## Crystallised depth profile for nucleation at one film interface

An amorphous HfO₂ film of thickness $h$ occupies $0<z<h$. Crystals nucleate at the lower interface $z=0$ and grow into the film. The quantity sought is $S(z,t)$, the probability that a point at height $z$ is still amorphous at time $t$. In a laterally uniform film this is also the expected amorphous area fraction of the plane at height $z$. The result is

$$
S(z,t)=\begin{cases}1, & t\le z/v,\\[2pt] e^{-N(z,t)}, & t>z/v,\end{cases}
\qquad
N(z,t)=\pi J\left(\frac{v^2t^3}{3}-z^2t+\frac{2z^3}{3v}\right),
$$

where $J$ is the nucleation rate per unit area of amorphous interface and $v$ is the growth speed. The total amorphous fraction is the depth average

$$
F(t)=\frac1h\int_0^h S(z,t)\,dz .
$$

### The model and its arrival rule

The film is wholly amorphous at $t=0$, flat, and laterally unbounded. Both $J$ and $v$ are constant. A nucleus starts with zero size and grows at speed $v$ in every direction open to it. Growth stops where two crystals meet and at the film's two faces. No nuclei form in the interior or at the upper interface.

Let nucleus $i$ form at the interface point $\mathbf x_i$ at time $\tau_i$. Then a point $\mathbf y$ in the film crystallises at

$$
T(\mathbf y)=\min_i\left(\tau_i+\frac{|\mathbf y-\mathbf x_i|}{v}\right).
$$

*Proof.* A crystal reaches $\mathbf y$ along a path that is at least as long as the straight line from its nucleus, so $\mathbf y$ cannot crystallise before $T(\mathbf y)$. Now take the nucleus that gives the minimum. The film is convex, so the straight segment from this nucleus to $\mathbf y$ lies inside it. If another crystal reached a point of this segment first, it could continue along the segment and, by the triangle inequality, its term in the minimum would be smaller than the one chosen. This contradicts the choice. The segment is therefore open to the chosen crystal, which arrives at $T(\mathbf y)$. $\square$

Impingement thus changes which crystal owns a point, but the crystallised region is the union of the freely grown hemispheres, cut off at the upper face.

### First derivation: survival through the past cone

Fix a point $P$ at height $z$ and a time $t>z/v$. By the arrival rule, a nucleus formed at time $\tau$ and lateral distance $r$ from the foot of $P$ ensures that $P$ is crystalline by time $t$ if

$$
r^2+z^2\le v^2(t-\tau)^2 .
$$

At each $\tau$ the dangerous nuclei therefore lie in a disc on the interface, with area

$$
a(\tau)=\pi\left[v^2(t-\tau)^2-z^2\right],\qquad 0\le\tau\le\tau_*,\qquad \tau_*=t-\frac zv .
$$

The disc shrinks to a point at $\tau_*$, and later nuclei are too late. The discs together form the past cone of $P$. The point is amorphous at $t$ precisely when no nucleus has formed in this cone.

Let $q(\tau)$ be the probability that no nucleus has formed in the cone up to time $\tau$. The rate $J$ refers to amorphous interface, so the state of the disc at time $\tau$ has to be known.

**The disc is amorphous if the cone has been empty so far.** Suppose instead that a point $Q$ of the disc is crystalline at time $\tau$. Some nucleus $(\mathbf x_1,\tau_1)$ then satisfies $|Q-\mathbf x_1|\le v(\tau-\tau_1)$. Since $Q$ is in the disc, $|P-Q|\le v(t-\tau)$. Adding the two inequalities gives

$$
|P-\mathbf x_1|\le v(t-\tau_1),
$$

so this nucleus lies in the cone. That contradicts the assumption that the cone has been empty.

Given an empty cone up to $\tau$, the whole disc is therefore available for nucleation. The probability of a nucleus in it during $d\tau$ is $J\,a(\tau)\,d\tau$ to first order. Hence

$$
\frac{dq}{d\tau}=-J\,a(\tau)\,q,\qquad q(0)=1 .
$$

Integration gives

$$
q(\tau)=\exp\left\{-\pi J\left[\frac{v^2}{3}\left(t^3-(t-\tau)^3\right)-z^2\tau\right]\right\}.
$$

At $\tau=\tau_*$ one has $t-\tau_*=z/v$, and the square bracket becomes

$$
\frac{v^2t^3}{3}-\frac{z^3}{3v}-z^2t+\frac{z^3}{v}
=\frac{v^2t^3}{3}-z^2t+\frac{2z^3}{3v}.
$$

Since $S(z,t)=q(\tau_*)$, this is the stated result. For $t\le z/v$ no nucleus formed after $t=0$ can have grown beyond $P$, and $S=1$ with probability one.

### Second derivation: a fixed number of independent attempts

This route replaces the evolution equation by counting. Take a circular patch of interface, centred on the foot of $P$, with radius $L>vt$. Nuclei outside the patch cannot reach $P$ by time $t$. Place exactly $M$ nucleation attempts in the patch. Their positions are independent and uniform over the area $\pi L^2$, and their times are independent and uniform over $(0,t)$. The density of attempts is set to $J$ per area and time:

$$
M=J\,\pi L^2\,t ,
$$

with $L$ chosen so that $M$ is an integer.

**Attempts on crystalline interface are harmless.** An attempt $(\mathbf x_2,\tau_2)$ that lands in an existing crystal produces no new crystal. Suppose that it is nevertheless given a fictitious hemisphere. The existing crystal has a real nucleus $(\mathbf x_1,\tau_1)$ with $|\mathbf x_2-\mathbf x_1|\le v(\tau_2-\tau_1)$. For any point $\mathbf y$ in the fictitious hemisphere at time $t$,

$$
|\mathbf y-\mathbf x_1|\le|\mathbf y-\mathbf x_2|+|\mathbf x_2-\mathbf x_1|\le v(t-\tau_2)+v(\tau_2-\tau_1)=v(t-\tau_1).
$$

The point is already covered by the real crystal's free hemisphere. Fictitious hemispheres leave the union unchanged, so all $M$ attempts may be treated alike.

**Probability that one attempt covers $P$.** Let the attempt lie at lateral distance $r$ and let $\rho=\sqrt{r^2+z^2}$ be its distance from $P$. It covers $P$ by time $t$ if its starting time is earlier than $t-\rho/v$. For a uniform starting time this has probability $1-\rho/(vt)$ when $\rho<vt$, and zero otherwise. Averaging over the patch gives

$$
p=\frac{1}{\pi L^2}\int_0^{\sqrt{v^2t^2-z^2}}2\pi r\left(1-\frac{\sqrt{r^2+z^2}}{vt}\right)dr .
$$

With $r\,dr=\rho\,d\rho$,

$$
\begin{aligned}
p&=\frac{2}{L^2}\int_z^{vt}\rho\left(1-\frac{\rho}{vt}\right)d\rho\\
&=\frac{2}{L^2}\left[\frac{v^2t^2-z^2}{2}-\frac{v^3t^3-z^3}{3vt}\right]\\
&=\frac{1}{L^2}\left[\frac{v^2t^2}{3}-z^2+\frac{2z^3}{3vt}\right].
\end{aligned}
$$

Multiplication by $M$ removes the patch size:

$$
Mp=\pi J\left(\frac{v^2t^3}{3}-z^2t+\frac{2z^3}{3v}\right)=N(z,t).
$$

**Probability that no attempt covers $P$.** The attempts are independent, so

$$
S_M(z,t)=(1-p)^M=\left(1-\frac{N}{M}\right)^M .
$$

Let $L\to\infty$ at fixed $J$ and $t$. Then $M\to\infty$ while $N$ stays fixed, and $S_M\to e^{-N}$. This is the stated result again. For $t\le z/v$ the range of $\rho$ is empty, $p=0$, and $S=1$.

### The depth average while the front crosses the film

Define the reduced height $u=z/(vt)$ and the number

$$
K(t)=N(0,t)=\frac{\pi}{3}Jv^2t^3 .
$$

The exponent then factorises:

$$
N=K\left(1-3u^2+2u^3\right)=K(1-u)^2(1+2u).
$$

It falls from $K$ at the interface to zero at $z=vt$, where it also has zero slope. The profile therefore joins the untouched film above $vt$ without a step or a kink.

While $vt\le h$, the layer $vt<z<h$ contributes its full thickness to the amorphous part, and

$$
F(t)=1-\frac{vt}{h}\left[1-g(K)\right],\qquad
g(K)=\int_0^1e^{-K(1-u)^2(1+2u)}\,du .
$$

For $vt>h$ the untouched layer has gone, and the average becomes

$$
F(t)=\frac{vt}{h}\int_0^{h/(vt)}e^{-K(1-u)^2(1+2u)}\,du .
$$

Two limits of the first form show how the profile develops.

**Small $K$.** Expanding the exponential to first order gives a crystallised volume per area

$$
vt(1-g)\simeq vtK\int_0^1(1-3u^2+2u^3)\,du=\frac{vtK}{2}=\frac{\pi}{6}Jv^3t^4 .
$$

Separate hemispheres give the same value, since $\int_0^t J\,\tfrac{2\pi}{3}v^3s^3\,ds=\tfrac{\pi}{6}Jv^3t^4$.

**Large $K$.** The crystallised volume per area is $vt-\ell$, where the lag $\ell=vt\,g(K)$ is the amorphous volume per area left below $z=vt$. Put $1-u=y/\sqrt K$. Then

$$
\sqrt K\,g(K)=\int_0^{\sqrt K}e^{-3y^2+2y^3/\sqrt K}\,dy .
$$

On this range $y/\sqrt K\le1$, so the integrand is bounded by $e^{-y^2}$. Dominated convergence permits the limit inside the integral:

$$
\sqrt K\,g(K)\to\int_0^\infty e^{-3y^2}dy=\sqrt{\frac{\pi}{12}},
\qquad
\ell\simeq\frac{1}{2\sqrt{Jt}} .
$$

To leading order the lag depends on the number of attempts per area, $Jt$, and the growth speed cancels.

### A 50 nm film

Let $h=$ 50 nm. The model film has an assumed nucleation rate $J=$ 10⁻⁴ nm⁻² s⁻¹ and an assumed growth speed $v=$ 0.5 nm/s. The values below belong to this model. Two times are considered, 60 s and 90 s. The outermost height $vt$ is then 30 nm and 45 nm, so at both times the front is still crossing the film.

| Height $z$ (nm) | $S$ at 60 s | $S$ at 90 s |
|---|---|---|
| 10 | 0.0152 | 5.72 × 10⁻⁸ |
| 20 | 0.231 | 1.47 × 10⁻⁵ |
| 25 | 0.658 | 3.50 × 10⁻⁴ |
| 35 | 1 | 0.0899 |
| 42 | 1 | 0.784 |

The depth averages follow from $K$ and $g(K)$:

| Quantity | 60 s | 90 s |
|---|---|---|
| $K$ | 5.65 | 19.1 |
| Height where $S=1/2$ (nm) | 23.4 | 39.8 |
| Lag $\ell=vt\,g(K)$ (nm) | 7.35 | 5.58 |
| Leading-order lag $1/(2\sqrt{Jt})$ (nm) | 6.45 | 5.27 |
| Total amorphous fraction $F$ | 0.547 | 0.212 |

The height where $S=1/2$ solves $K(1-u)^2(1+2u)=\ln2$ with $0<u<1$. A solution exists because $K>\ln2$ at both times. Between the two times the half-amorphous height moves up and the lag shrinks.

Height $z$ is varied through the film in the plot of $S(z,t)$ at 60 s and 90 s, with $J=$ 10⁻⁴ nm⁻² s⁻¹ and $v=$ 0.5 nm/s held fixed. Each profile rises from a nearly crystallised interface and joins $S=1$ smoothly at $z=vt$. At the later time the rise lies higher in the film and is steeper.

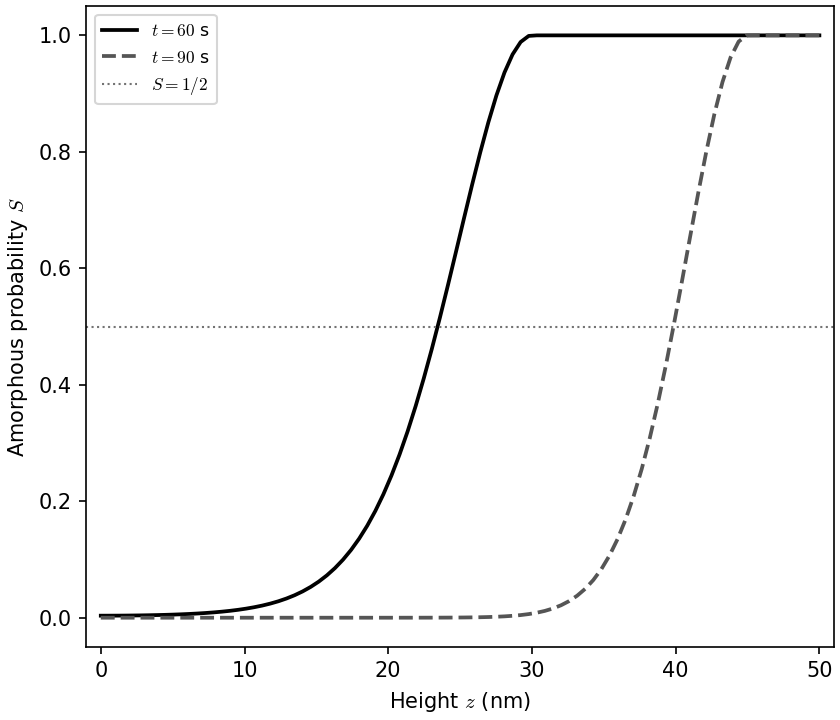

### What each route assumes

Both routes use the model stated at the start: constant $J$ and $v$, isotropic growth from zero size, a flat nucleating interface, no other nucleation sites, and no lateral edges within reach. Both also apply the triangle inequality to arrival times, a step that uses the common growth speed of all crystals. They differ in their treatment of chance.

**The first derivation** assumes a conditional rate. Given the whole history up to $\tau$, an amorphous interface area $a$ nucleates during $d\tau$ with probability $Ja\,d\tau$ to first order. It needs no attempts on crystalline interface and no limit of large area. If $J$ is replaced by a prescribed function $J(\tau)$, the same survival equation gives

$$
N=\int_0^{\tau_*}J(\tau)\,a(\tau)\,d\tau .
$$

**The second derivation** assumes a fixed number of attempts, independent and uniform in position and time, including attempts on interface that has already crystallised. It needs the limit $L\to\infty$. At finite $M$ its premise differs from that of the first route. If $k$ attempts have occurred by time $\tau$, the remaining $M-k$ are uniform over the remaining time, and the attempt rate per area is

$$
\frac{M-k}{\pi L^2(t-\tau)},
$$

which depends on the history through $k$. As $L\to\infty$, the law of large numbers gives $k/M\to\tau/t$, and this rate tends to $M/(\pi L^2t)=J$. For finite $M$ and $0<N<M$, the inequality $\ln(1-x)<-x$ gives $S_M<e^{-N}$. The two routes then agree in the limit of a laterally unbounded film.